# Coherence condition for compressed-sensing recovery of spectra

## Statement

**Conventions.** A signal $y(t)$ is known without noise at the $N=2n_0+1$ times $t_n=n\Delta t$, with $n=-n_0,\dots,n_0$ and $n_0\ge1$. The record length is $T=N\Delta t$. The frequency grid has $M>N$ nodes $\omega_j=j\Delta\omega$, with $\Delta\omega=2\pi/(M\Delta t)$. It covers one full period $2\pi/\Delta t$ of the sampled exponentials, so $j$ is counted modulo $M$. The Fourier dictionary $A$ is the $N\times M$ matrix with unit columns $a_j$, and $b$ is the data vector:

$$
(a_j)_n=\frac{e^{-i\omega_jt_n}}{\sqrt N},\qquad b_n=\frac{y(t_n)}{\sqrt N}.
$$

A *spectrum* is a complex vector $c$ with $y(t_n)=\sum_jc_je^{-i\omega_jt_n}$, that is, with $Ac=b$. Its frequencies lie on the nodes by definition. It is *$s$-sparse* if at most $s$ entries differ from zero. There are more unknowns than equations, and a solution is selected by the rule

$$
\text{minimise }\ \|c'\|_1=\sum_j|c'_j|\quad\text{subject to}\quad Ac'=b. \tag{1}
$$

The *coherence* of the dictionary is $\mu=\max_{j\ne k}|a_j^\dagger a_k|$. For a set $S$ of nodes, $c_S$ is the part of $c$ on $S$, and $c_{\bar S}$ is the rest.

**Recovery.** An $s$-sparse spectrum is the unique solution of (1) if

$$
s<\frac12\left(1+\frac1\mu\right). \tag{2}
$$

**Coherence.** With $x=\Delta\omega T/2=\pi N/M$, which lies below $\pi$,

$$
\mu=\frac{\sin(\pi N/M)}{N\sin(\pi/M)}=\frac{\sin x}{x}\cdot\frac{\pi/M}{\sin(\pi/M)}. \tag{3}
$$

The last factor tends to 1 as $M\to\infty$.

**Lines on a background.** Let $c$ be any spectrum, let $S$ be a set of $s$ nodes with $s$ obeying (2), and put $\sigma=\|c_{\bar S}\|_1$. Every solution $\hat c$ of (1) satisfies, at each node,

$$
|\hat c_j-c_j|\le\frac{2\mu\sigma}{1-(2s-1)\mu}. \tag{4}
$$

**Consequences.** An absorption line occupies two nodes, so $L$ lines count as $s=2L$. Condition (2) covers no such line once the grid is finer than $2\pi/T$ by a factor of 1.379 or more. The condition is sufficient and not necessary: beyond it some spectra are lost and others are still recovered.

## Problem 1. The signal of a kicked Kohn–Sham system

Use atomic units. A system of $N_e$ electrons in a static local potential is in a nondegenerate ground state. At $t=0$ each occupied Kohn–Sham orbital is multiplied by $e^{i\kappa z}$ and is then propagated. Assume that the orbitals reproduce the density $n(\mathbf r,t)$ of the interacting system after the same kick. With $D=\sum_iz_i$, so that $\langle D\rangle=\int z\,n\,d^3r$, define

$$
y(t)=\lim_{\kappa\to0}\frac1\kappa\frac{d\langle D\rangle}{dt}.
$$

Show that $y$ is a sum of cosines with non-negative weights that add up to $N_e$. Find the sparsity of $L$ lines and the propagation time needed for a record of length $T$.

**Solution.** Let $|l\rangle$ be the excited states, $\Omega_l>0$ their excitation energies and $D_{l0}=\langle l|D|0\rangle$. The kick produces the state

$$
e^{i\kappa D}|0\rangle=(1+i\kappa D_{00})|0\rangle+i\kappa\sum_lD_{l0}|l\rangle+O(\kappa^2).
$$

Relative to the ground state, each component acquires the phase $e^{-i\Omega_lt}$. The term in $D_{00}$ cancels against its complex conjugate, and the first-order change of $\langle D\rangle$ is

$$
i\kappa\sum_l|D_{l0}|^2e^{-i\Omega_lt}+\text{c.c.}=2\kappa\sum_l|D_{l0}|^2\sin\Omega_lt.
$$

Differentiation gives

$$
y(t)=\sum_lf_l\cos\Omega_lt,\qquad f_l=2\Omega_l|D_{l0}|^2\ge0. \tag{5}
$$

The $f_l$ are the oscillator strengths, and the sum includes an integral over any continuum. By Ehrenfest's theorem $d\langle D\rangle/dt$ is the total momentum along $z$. The kick gives each electron the momentum $\kappa$, so $y(0^+)=\sum_lf_l=N_e$. This is the Thomas–Reiche–Kuhn sum rule.

A line with $\Omega_l=\omega_j$ and $0<\Omega_l<\pi/\Delta t$ contributes $c_j=c_{-j}=f_l/2$. Hence $L$ such lines give $s=2L$.

The right side of (5) is even in $t$, so the samples at negative times are supplied by $y(-t)=y(t)$. The propagation has to reach

$$
\tau=n_0\Delta t=\tfrac12(T-\Delta t).
$$

## Problem 2. From coherence to uniqueness

Show that every vector $h$ with $Ah=0$ obeys

$$
|h_j|\le\frac{\mu}{1+\mu}\,\|h\|_1, \tag{6}
$$

and deduce the recovery condition (2).

**Solution.** Multiply $\sum_kh_ka_k=0$ from the left by $a_j^\dagger$. The columns have unit length, so

$$
h_j=-\sum_{k\ne j}(a_j^\dagger a_k)\,h_k,\qquad |h_j|\le\mu\left(\|h\|_1-|h_j|\right).
$$

Collecting the terms in $|h_j|$ gives (6). Summing (6) over a set $S$ of at most $s$ nodes gives

$$
\|h_S\|_1\le\gamma\|h\|_1,\qquad\gamma=\frac{s\mu}{1+\mu}.
$$

Since $\|h_{\bar S}\|_1=\|h\|_1-\|h_S\|_1$, it follows that

$$
\|h_{\bar S}\|_1-\|h_S\|_1\ge(1-2\gamma)\|h\|_1. \tag{7}
$$

Now let $c$ be $s$-sparse with support $S$. Any other vector that fits the samples is $c+h$, with $Ah=0$ and $h\ne0$. The triangle inequality on $S$, followed by (7), yields

$$
\|c+h\|_1\ge\|c\|_1-\|h_S\|_1+\|h_{\bar S}\|_1\ge\|c\|_1+(1-2\gamma)\|h\|_1.
$$

If $\gamma<1/2$, every competitor has a larger norm than $c$. The inequality $\gamma<1/2$ is the same as $(2s-1)\mu<1$, which is (2). The proof used the unit length of the columns and the definition of $\mu$, so it holds for any dictionary with unit columns, whatever the positions, sizes and phases of the non-zero entries.

## Problem 3. Coherence of the Fourier dictionary

(a) Prove (3). (b) Show with $M=N+1$ that the strict inequality in (2) cannot be relaxed to an equality.

**Solution.** (a) For $m=j-k\not\equiv0\pmod M$ the overlap is a geometric sum:

$$
a_j^\dagger a_k=\frac1N\sum_{n=-n_0}^{n_0}e^{2\pi imn/M}=\frac{\sin(\pi mN/M)}{N\sin(\pi m/M)}. \tag{8}
$$

Neighbouring nodes, $m=1$, give the value (3). It remains to show that no other $m$ gives a larger modulus.

Take any sum of $r$ distinct $M$-th roots of unity and project it on its own direction in the complex plane. The result is at most the sum of the $r$ largest projections among all $M$ roots, and these belong to $r$ adjacent roots. The modulus of the sum is therefore at most that of $r$ adjacent roots, which is $\sin(\pi r/M)/\sin(\pi/M)$.

The terms in (8) repeat with the period $p=M/\gcd(m,M)\ge2$. One period consists of $p$ distinct roots whose sum is zero. Let $r$ be the remainder of $N$ on division by $p$. If $r=0$, the overlap vanishes. Otherwise the sum in (8) equals a sum of $r$ distinct roots, and it also equals minus the sum of the other $p-r$ roots of the period.

Here $r\le N$. Also $p-r\le M-N$, because $M-N$ is a positive integer congruent to $p-r$ modulo $p$. The smaller of the two counts is thus at most $K=\min(N,M-N)\le M/2$. The function $\sin(\pi r/M)$ increases up to $r=M/2$, and $\sin(\pi K/M)=\sin(\pi N/M)$. Hence

$$
|a_j^\dagger a_k|\le\frac{\sin(\pi N/M)}{N\sin(\pi/M)},
$$

with equality for neighbours. Inserting $N=Mx/\pi$ gives the second form of (3).

(b) For $M=N+1$, which is even, (3) gives $\mu=1/N$. The right side of (2) is then $M/2$. The vector $h_j=(-1)^j$ obeys $Ah=0$, because $\sum_j(-1)^je^{-2\pi ijn/M}$ vanishes unless $n\equiv M/2\pmod M$, while $|n|\le M/2-1$.

Consider two combs, one with unit entries on the even nodes and one with unit entries on the odd nodes. They differ by $h$ and so have the same samples. Each has $s=M/2$ entries and the norm $M/2$. The sample at $t=0$ fixes $\sum_jc'_j=M/2$, so no fitting vector has a smaller norm. Both combs solve (1), and uniqueness fails at $s=(1+1/\mu)/2$.

## Problem 4. How fine may the grid be?

Define the refinement factor

$$
q=\frac{2\pi}{\Delta\omega T}=\frac MN=\frac\pi x>1.
$$

For $s\ge2$, find a necessary and a sufficient limit on $q$ for (2) to hold. Find the behaviour of (2) for $\Delta\omega T\ll2\pi$.

**Solution.** Write $\mu_\infty=\sin x/x$ for the limit of (3) as $M\to\infty$ at fixed $q$. This function falls monotonically from 1 to 0 on $0<x<\pi$. Indeed, the numerator $x\cos x-\sin x$ of its derivative vanishes at $x=0$ and has the negative derivative $-x\sin x$. The equation

$$
\frac{\sin(\pi/q_s)}{\pi/q_s}=\frac1{2s-1}
$$

therefore has one root $q_s>1$. At finite $M$ the last factor of (3) exceeds 1, so $\mu>\mu_\infty$. Thus $q<q_s$ is necessary for (2).

For a sufficient limit, note that all $M$ roots of unity add up to zero. The sum of $N$ adjacent roots is minus the sum of the other $M-N$, and its modulus is at most $M-N$. This gives $\mu\le(M-N)/N=q-1$, so (2) holds whenever

$$
q<\frac{2s}{2s-1}.
$$

| Lines $L$ | Entries $s$ | Sufficient limit $2s/(2s-1)$ | Necessary limit $q_s$ |
|---|---|---|---|
| 1 | 2 | 1.333 | 1.379 |
| 2 | 4 | 1.143 | 1.147 |
| 3 | 6 | 1.091 | 1.092 |

On a fine grid, $1/\mu_\infty=1+x^2/6+O(x^4)$. With $x=\Delta\omega T/2$,

$$
\frac12\left(1+\frac1\mu\right)<\frac12\left(1+\frac1{\mu_\infty}\right)=1+\frac{(\Delta\omega T)^2}{48}+O\!\left((\Delta\omega T)^4\right).
$$

The guarantee thus collapses to $s=1$, a single complex exponential, which remains covered because $\mu<1$. The collapse is complete at $q=q_2$: from there on, (2) does not admit the two entries of one cosine.

How many entries does (2) still cover as the grid is refined? The plot shows its right side against $q$ in the limit $M\to\infty$, together with the fine-grid form and the lower bound $q/[2(q-1)]$ that follows from $\mu\le q-1$. The curve follows the lower bound near $q=1$, falls below the six entries of three lines at $q_6$ = 1.092 and below the two entries of one line at $q_2$ = 1.379, and then approaches the fine-grid form, which tends to 1.

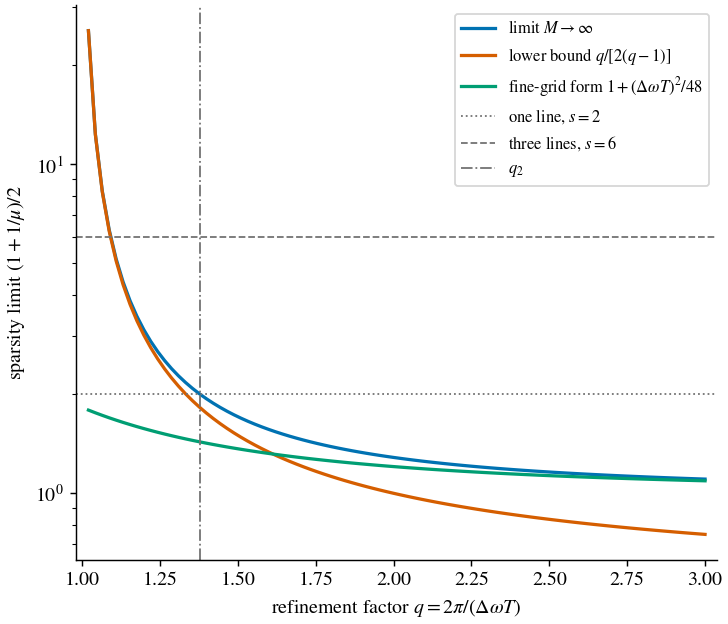

## Problem 5. Beyond the coherence condition

(a) Show that on a sufficiently fine grid (1) fails for a 2-sparse spectrum with entries of opposite sign. (b) Show that a real, non-negative spectrum with $s\le n_0$ non-zero entries is the unique solution of (1) for every $M>N$.

**Solution.** (a) Let $q\ge2$ be an integer, and take $c_1=1$, $c_0=-1$ and all other entries zero. Then $\|c\|_1=2$ and $b=a_1-a_0$. By (8) the overlap of these two columns is $+\mu$, so the squared Euclidean length of $b$ is $2-2\mu$.

Equation (8) also shows that the $N$ columns with $j=0,q,\dots,(N-1)q$ are orthonormal. They form a basis, and the expansion of $b$ in it is a fitting vector $c'$ with $N$ entries and $\sum_j|c'_j|^2=2-2\mu$. The Cauchy–Schwarz inequality gives

$$
\|c'\|_1\le\sqrt{N(2-2\mu)}.
$$

This is below 2 if $\mu>1-2/N$. At fixed $N$, (3) tends to 1 as $q\to\infty$, so a fine enough grid meets the inequality, and the true spectrum is then no minimiser.

For $N=5$ and $q=4$ the coherence is 0.904. The expansion has $\|c'\|_1$ = 0.909, against 2 for the true spectrum.

(b) The sample at $t=0$ fixes $\sum_jc'_j=\sum_jc_j=\|c\|_1$ for every fitting vector $c'$. Hence $\|c'\|_1\ge\|c\|_1$, and equality requires all $c'_j$ to be real and non-negative. So $c$ is a minimiser, and every other minimiser is non-negative too. With $S$ the support of $c$, define

$$
P(\omega)=\prod_{k\in S}\bigl[1-\cos\bigl((\omega-\omega_k)\Delta t\bigr)\bigr].
$$

This function vanishes on $S$ and is positive at all other nodes. It is a linear combination of the exponentials $e^{-i\omega t_n}$ with $|n|\le s\le n_0$. The samples therefore determine the sum

$$
\sum_jP(\omega_j)\,c'_j=\sum_jP(\omega_j)\,c_j=0.
$$

For a minimiser no term on the left is negative, so $c'$ vanishes outside $S$. The $s$ columns on $S$ are linearly independent: up to a non-zero factor in each column they form a Vandermonde matrix with distinct nodes. It follows that $c'=c$.

By (5), noise-free ground-state absorption lines on the grid have the sign property used in (b). The collapse in Problem 4 concerns the guarantee for arbitrary signs and phases.

## Problem 6. Lines on a background

Prove (4), and show that its constant cannot be reduced.

**Solution.** Write $\hat c=c+h$, with $Ah=0$. The true spectrum fits the samples, so $\|\hat c\|_1\le\|c\|_1=\|c_S\|_1+\sigma$. The triangle inequality, applied separately on $S$ and on $\bar S$, gives

$$
\|c_S\|_1+\sigma\ge\|c+h\|_1\ge\|c_S\|_1-\|h_S\|_1+\|h_{\bar S}\|_1-\sigma.
$$

Together with (7) this becomes $(1-2\gamma)\|h\|_1\le2\sigma$. Condition (2) makes $1-2\gamma$ positive, and (6) then yields

$$
|h_j|\le\frac{\mu}{1+\mu}\cdot\frac{2\sigma}{1-2\gamma}=\frac{2\mu\sigma}{1+\mu-2s\mu},
$$

which is (4). For $\sigma=0$ it reduces to unique recovery.

To see that the bound is attained, take $M=N+1$ and let $c$ be the even comb of Problem 3(b). Let $S$ consist of $s<M/2$ of its nodes, so that $\sigma=M/2-s$. With $\mu=1/N$ the right side of (4) is $(M-2s)/(N+1-2s)=1$. The odd comb is a minimiser and differs from $c$ by 1 in modulus at every node.

An oscillator strength is estimated from two entries, $\hat f=\hat c_j+\hat c_{-j}$. Its error therefore obeys

$$
|\hat f-f|\le\delta=\frac{4\mu\sigma}{1-(2s-1)\mu}. \tag{9}
$$

## Problem 7. A model beryllium atom with lines and a continuum

Model a Be dopant atom in a process plasma as an isolated system of 4 electrons under the premises of Problem 1. Ordinary units are restored, so a node has the energy $\hbar\omega_j$. The grid has $M$ = 4000 nodes with the spacing $\hbar\Delta\omega$ = 0.1 eV.

All spectral parameters are assumed, and the results are those of the model. There are three lines:

| Line | Assumed energy (eV) | Assumed strength |
|---|---|---|
| 1 | 5.0 | 1.4 |
| 2 | 7.5 | 0.2 |
| 3 | 8.5 | 0.1 |

The remaining strength belongs to a continuum with an assumed threshold of 9.0 eV. It is assumed to consist of positive weights, of arbitrary distribution, on all nodes from the threshold up to the last node below $\pi\hbar/\Delta t$.

(a) Find the shortest record for which (2) guarantees the three lines without the continuum. (b) Halve the grid spacing at the same samples and test (2) again. (c) On the original grid, include the continuum and find the shortest record for which (9) guarantees each line strength to within $\eta$ = 0.05.

**Solution.** The time step is $\Delta t=2\pi/(M\Delta\omega)$ = 0.0103 fs, and the grid reaches $\pi\hbar/\Delta t$ = 200 eV. The record length at which $\Delta\omega T=2\pi$ is $T_0=2\pi/\Delta\omega$ = 41.4 fs, and $T/T_0=N/M$.

(a) Three lines give $s=6$, so (2) requires $\mu<1/11$. At fixed $M$ the coherence (3) falls as $N$ grows. The smallest odd $N$ that meets the requirement is 3665, with $\mu$ = 0.09035. The propagation must reach $\tau$ = 18.9 fs. The record is shorter than $T_0$ by 8.4 percent.

This record suffices for six entries of any sign or phase. If the positivity of the three strengths is used as well, Problem 5(b) guarantees the lines without the continuum from $N=2s+1$ = 13 noise-free samples.

(b) Halving the spacing doubles $M$ at fixed $N$ and $\Delta t$. Then $q$ = 2.18 and $\mu$ = 0.689. The right side of (2) drops to 1.23, which is below 2. The condition no longer covers even one of the lines.

(c) With the continuum the spectrum has 3826 non-zero entries, more than $M/2$. The right side of (2) is at most $M/2$, its value at $N=M-1$, and $n_0$ is below $M/2$. The full spectrum thus meets neither (2) nor the premise of Problem 5(b).

Choose instead the six line nodes as $S$ and apply (9). The continuum weights are positive, so the sum rule fixes their norm whatever their distribution:

$$
\sigma=N_e-f_1-f_2-f_3.
$$

This gives $\sigma$ = 2.30. Equations (3) and (9) yield the following values; a dash marks a record for which $s=6$ violates (2).

| $N$ | $\tau$ (fs) | $q$ | $\mu$ | $(1+1/\mu)/2$ | $\delta$ |
|---|---|---|---|---|---|
| 1001 | 5.17 | 4.00 | 0.900 | 1.06 | – |
| 3001 | 15.5 | 1.33 | 0.300 | 2.17 | – |
| 3701 | 19.1 | 1.08 | 0.0800 | 6.75 | 6.16 |
| 3901 | 20.2 | 1.03 | 0.0254 | 20.2 | 0.323 |

In the third row the lines alone satisfy (2), but the bound $\delta$ exceeds every line strength. In the fourth row $\delta$ is below the strength of line 1 and above those of lines 2 and 3.

Solving $\delta\le\eta$ for the coherence gives

$$
\mu\le\frac{\eta}{4\sigma+(2s-1)\eta}.
$$

The right side is 0.00513. The smallest odd $N$ that meets this limit is 3981, for which $\delta$ = 0.0463 and $\tau$ = 20.6 fs. For the model atom, the coherence argument therefore certifies the isolated lines with a record 8.4 percent shorter than $2\pi/\Delta\omega$, and certifies their strengths to within 0.05 in the presence of the continuum with a record 0.47 percent shorter.